# Zn in GaAs: from linear to square-root solubility

Zinc on a gallium site takes up one electron and leaves a hole in the valence band. The holes feed back on the zinc: they lower the Fermi level, and a lower Fermi level makes the next ionised acceptor more costly. I want the dissolved density $N$ as a function of the zinc pressure $P_{\rm Zn}$ with this feedback included.

## Premises and conventions

1. The solid is in equilibrium with the vapour at temperature $T$. The vapour is ideal, and the gallium pressure $P_{\rm Ga}$ is held fixed.
2. Zinc sits on gallium sites, is dilute and randomly placed, and every zinc atom is singly ionised. So $N$ is both the total zinc density and the density of negative acceptors.
3. Electrons and holes, of densities $n$ and $p$, follow Boltzmann statistics. The band edges $E_c$ and $E_v$ do not depend on $N$.
4. The region is electrically neutral, and no charges other than electrons, holes and ionised zinc enter the balance.

Energies are per particle, $k$ is Boltzmann's constant, and $E_F$ is the electrochemical potential of the electrons. Pressures in logarithms are divided by a common standard pressure $P^\circ$.

## Step 1: the free energy of a dissolved acceptor

I put $m$ zinc ions on $M$ gallium sites. Let $g$ be the free energy change of the crystal, without the mixing entropy, when one gallium atom on its site is replaced by one $\mathrm{Zn}^-$. Diluteness makes $g$ independent of $m$. The part of the free energy that depends on $m$ is

$$G(m)=m\,g-kT\ln\frac{M!}{m!\,(M-m)!}.$$

With Stirling's formula for large $m$ and $M-m$, the derivative is

$$\frac{dG}{dm}=g+kT\ln\frac{m}{M-m}.$$

For $m\ll M$ the last fraction becomes $m/M=N/N_s$, where $N_s$ is the density of gallium sites.

## Step 2: equilibrium with the vapour

The exchange that creates one ionised acceptor is

$$\mathrm{Zn(g)}+\mathrm{Ga_{Ga}}+e^-\rightleftharpoons \mathrm{Zn_{Ga}^-}+\mathrm{Ga(g)}.$$

At equilibrium it changes the total free energy by zero, so

$$\mu_{\rm Zn}+E_F=g+kT\ln\frac{N}{N_s}+\mu_{\rm Ga}.$$

I solve for the density:

$$N=N_s\exp\!\left(\frac{\mu_{\rm Zn}-\mu_{\rm Ga}+E_F-g}{kT}\right).$$

This is the Fermi-level effect in its bare form. At fixed vapour, lowering $E_F$ by $kT$ divides the solubility by $e$.

The ideal vapour supplies $\mu_j=\mu_j^\circ(T)+kT\ln(P_j/P^\circ)$ for $j=\mathrm{Zn},\mathrm{Ga}$. The standard pressure cancels in the difference $\mu_{\rm Zn}-\mu_{\rm Ga}$.

## Step 3: mass action

Let $N_v$ be the effective density of states of the valence band. Boltzmann statistics give

$$p=N_v\exp\!\left(\frac{E_v-E_F}{kT}\right).$$

The exponents of $N$ and $p$ contain $E_F$ with opposite signs. In the product it drops out:

$$Np=A,\qquad A=K(T)\,\frac{P_{\rm Zn}}{P_{\rm Ga}},$$

$$K(T)=N_sN_v\exp\!\left(\frac{\mu_{\rm Zn}^\circ-\mu_{\rm Ga}^\circ+E_v-g}{kT}\right).$$

A uniform electrostatic potential shifts $E_v$ and $g$ by the same amount, because both belong to one added electron charge. The difference $E_v-g$, and with it $K$, is therefore independent of the zero of potential.

So $A$ is proportional to the zinc pressure at fixed $T$ and $P_{\rm Ga}$. It has the dimension of a density squared.

## Step 4: electrons and neutrality

With $N_c$ the effective density of states of the conduction band, $n=N_c\exp[(E_F-E_c)/kT]$. Multiplying by $p$ removes $E_F$ once more:

$$np=N_cN_v\exp\!\left(-\frac{E_c-E_v}{kT}\right)\equiv n_i^2 .$$

Neutrality equates positive and negative charge:

$$p=n+N.$$

I insert $n=n_i^2/p$ and $N=A/p$, then multiply by $p$:

$$p^2=n_i^2+A.$$

A density is positive, so one root remains, and the zinc density follows from $N=A/p$:

$$\boxed{\,p=\sqrt{n_i^2+A},\qquad N=\frac{A}{\sqrt{n_i^2+A}}\,}$$

A singly ionised donor on the same site releases an electron instead of taking one. Its density carries $-E_F$ in the exponent, so $Nn=A$ with its own constant, and neutrality reads $n=p+N$. These are the same equations with $n$ and $p$ exchanged. The boxed law thus holds for both kinds of dopant, with $p$ replaced by the majority carrier density.

## Step 5: the two regimes

I measure the drive from the vapour by $a=A/n_i^2$, which is proportional to $P_{\rm Zn}$. Then

$$\frac{p}{n_i}=\sqrt{1+a},\qquad \frac{N}{n_i}=\frac{a}{\sqrt{1+a}}.$$

**Intrinsic, $a\ll1$.** The hole density stays near $n_i$, and $N\to A/n_i$. The solubility is linear in the zinc pressure.

**Extrinsic, $a\gg1$.** The acceptors supply the holes, $p\to N$, and mass action becomes $N^2\to A$. The solubility follows the square root of the zinc pressure.

The error of each limiting law is a closed expression:

$$\frac{A/n_i}{N}=\sqrt{1+a},\qquad \frac{\sqrt A}{N}=\sqrt{1+\frac1a}.$$

Both ratios exceed 1, so each limiting law overestimates $N$ at every finite pressure. The two laws cross at $a=1$. There they both predict $n_i$, while the full law gives $N=n_i/\sqrt2$.

The full law runs below both limiting laws and passes smoothly from one to the other around their crossing at $a=1$. The curves give $N/n_i$ against $a$ on logarithmic axes, at fixed $T$ and $P_{\rm Ga}$, so that the horizontal axis is proportional to the zinc pressure.

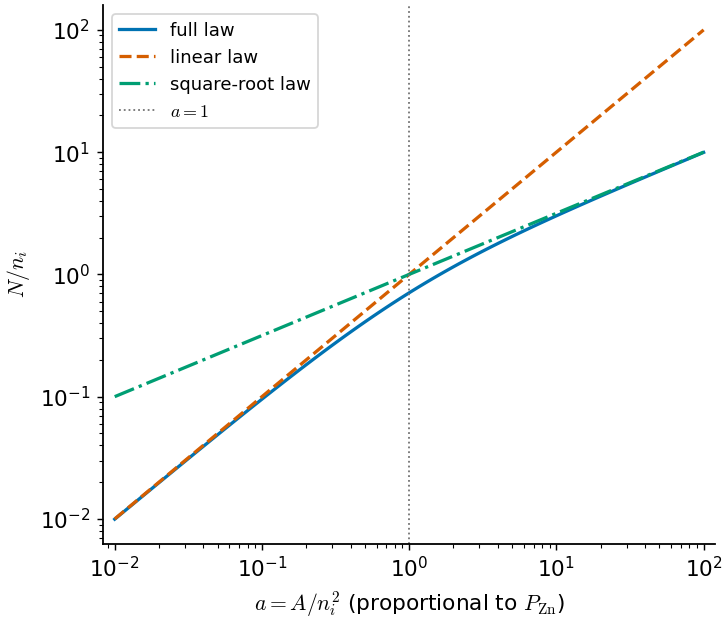

I can also fix the width of the transition. The linear law overestimates by less than a fraction $\varepsilon$ when $a<(1+\varepsilon)^2-1$. The square-root law does so when $a>1/[(1+\varepsilon)^2-1]$. For $\varepsilon<\sqrt2-1$ these ranges are separated by a pressure ratio

$$w(\varepsilon)=\frac{1}{[(1+\varepsilon)^2-1]^2}.$$

For $\varepsilon=$ 0.1 this ratio is 22.7, whatever the values of $n_i$ and $K$.

## Step 6: the local exponent

On a log-log plot of $N$ against $P_{\rm Zn}$ the slope is

$$s=\frac{d\ln N}{d\ln P_{\rm Zn}}=1-\frac{a}{2(1+a)}=\frac12\left(1+\frac{1}{1+a}\right).$$

Since $n/p=n_i^2/p^2=1/(1+a)$, this is

$$s=\frac12\left(1+\frac np\right).$$

The exponent reads off the ratio of minority to majority carriers at the growth temperature. It falls steadily from 1 to 1/2 as $a$ rises, and it equals 3/4 at the crossing $a=1$.

The arsenic pressure enters through $P_{\rm Ga}$. If the arsenic vapour is ideal $\mathrm{As_4}$ in equilibrium with the solid, then $\mathrm{GaAs}\rightleftharpoons\mathrm{Ga(g)}+\tfrac14\mathrm{As_4(g)}$ fixes the product $P_{\rm Ga}P_{\rm As_4}^{1/4}$ at given $T$. Hence $A\propto P_{\rm Zn}P_{\rm As_4}^{1/4}$, and the exponent of $N$ in the arsenic pressure is $s/4$. It runs from 1/4 in the intrinsic regime to 1/8 in the extrinsic one.

## Step 7: the same law as a Fermi-level shift

Let $E_i$ be the Fermi level of the undoped crystal at the same temperature. Then $p=n_i\exp[(E_i-E_F)/kT]$, and the hole density found above gives

$$E_i-E_F=\frac{kT}{2}\ln(1+a).$$

Mass action now takes the form

$$N=\frac{A}{n_i}\exp\!\left(-\frac{E_i-E_F}{kT}\right).$$

The prefactor is the linear law, and the exponential is the penalty from the lowered Fermi level. Deep in the extrinsic regime, ten times the pressure lowers $E_F$ by $(kT/2)\ln10$. The penalty then takes back a factor $\sqrt{10}$ of the tenfold gain, and $\sqrt{10}$ remains.

## Step 8: inversion for calibration

To obtain $A$ from a known $N$, I solve neutrality, $p-n_i^2/p=N$, for the positive root:

$$p=\frac N2+\sqrt{\frac{N^2}{4}+n_i^2},\qquad A=N\left(\frac N2+\sqrt{\frac{N^2}{4}+n_i^2}\right).$$

One pair of pressure and density, together with $n_i$, therefore fixes the whole curve at that temperature and gallium pressure.

## Numerical illustration at 700 °C

I take a model of Zn in GaAs at 700 °C, where $kT=$ 83.9 meV. Its two parameters are assumed:

- intrinsic density $n_i=$ 3 × 10¹⁶ cm$^{-3}$ at this temperature;
- zinc density $N_0=$ 2 × 10¹⁷ cm$^{-3}$ at a reference zinc pressure $P_0$.

The numbers below belong to this model. The inversion formula gives $A_0=$ 4.09 × 10³⁴ cm$^{-6}$ at $P_0$, and $A=A_0P_{\rm Zn}/P_0$ at any other zinc pressure. The regimes cross where $A=n_i^2$, that is at $P_{\rm Zn}/P_0=$ 0.0220.

| $P_{\rm Zn}/P_0$ | $a$ | $p$ (cm$^{-3}$) | $N$ (cm$^{-3}$) | $s$ | $E_i-E_F$ (meV) |
|---|---|---|---|---|---|
| 0.001 | 0.0454 | 3.07 × 10¹⁶ | 1.33 × 10¹⁵ | 0.978 | 1.86 |
| 0.01 | 0.454 | 3.62 × 10¹⁶ | 1.13 × 10¹⁶ | 0.844 | 15.7 |
| 0.1 | 4.54 | 7.06 × 10¹⁶ | 5.79 × 10¹⁶ | 0.590 | 71.8 |
| 1 | 45.4 | 2.04 × 10¹⁷ | 2.00 × 10¹⁷ | 0.511 | 161 |

The first row lies on the intrinsic side and the last on the extrinsic side. Between them the exponent drops from 0.978 to 0.511.

Suppose I had calibrated at $P_0$ and scaled down with the square root alone. At $P_{\rm Zn}/P_0=$ 0.001 I would predict 6.32 × 10¹⁵ cm$^{-3}$, where the full law gives 1.33 × 10¹⁵ cm$^{-3}$. The prediction is too high by a factor of 4.75. Scaling up linearly from the first row to $P_0$ would give 1.33 × 10¹⁸ cm$^{-3}$ in place of 2 × 10¹⁷ cm$^{-3}$, too high by a factor of 6.66.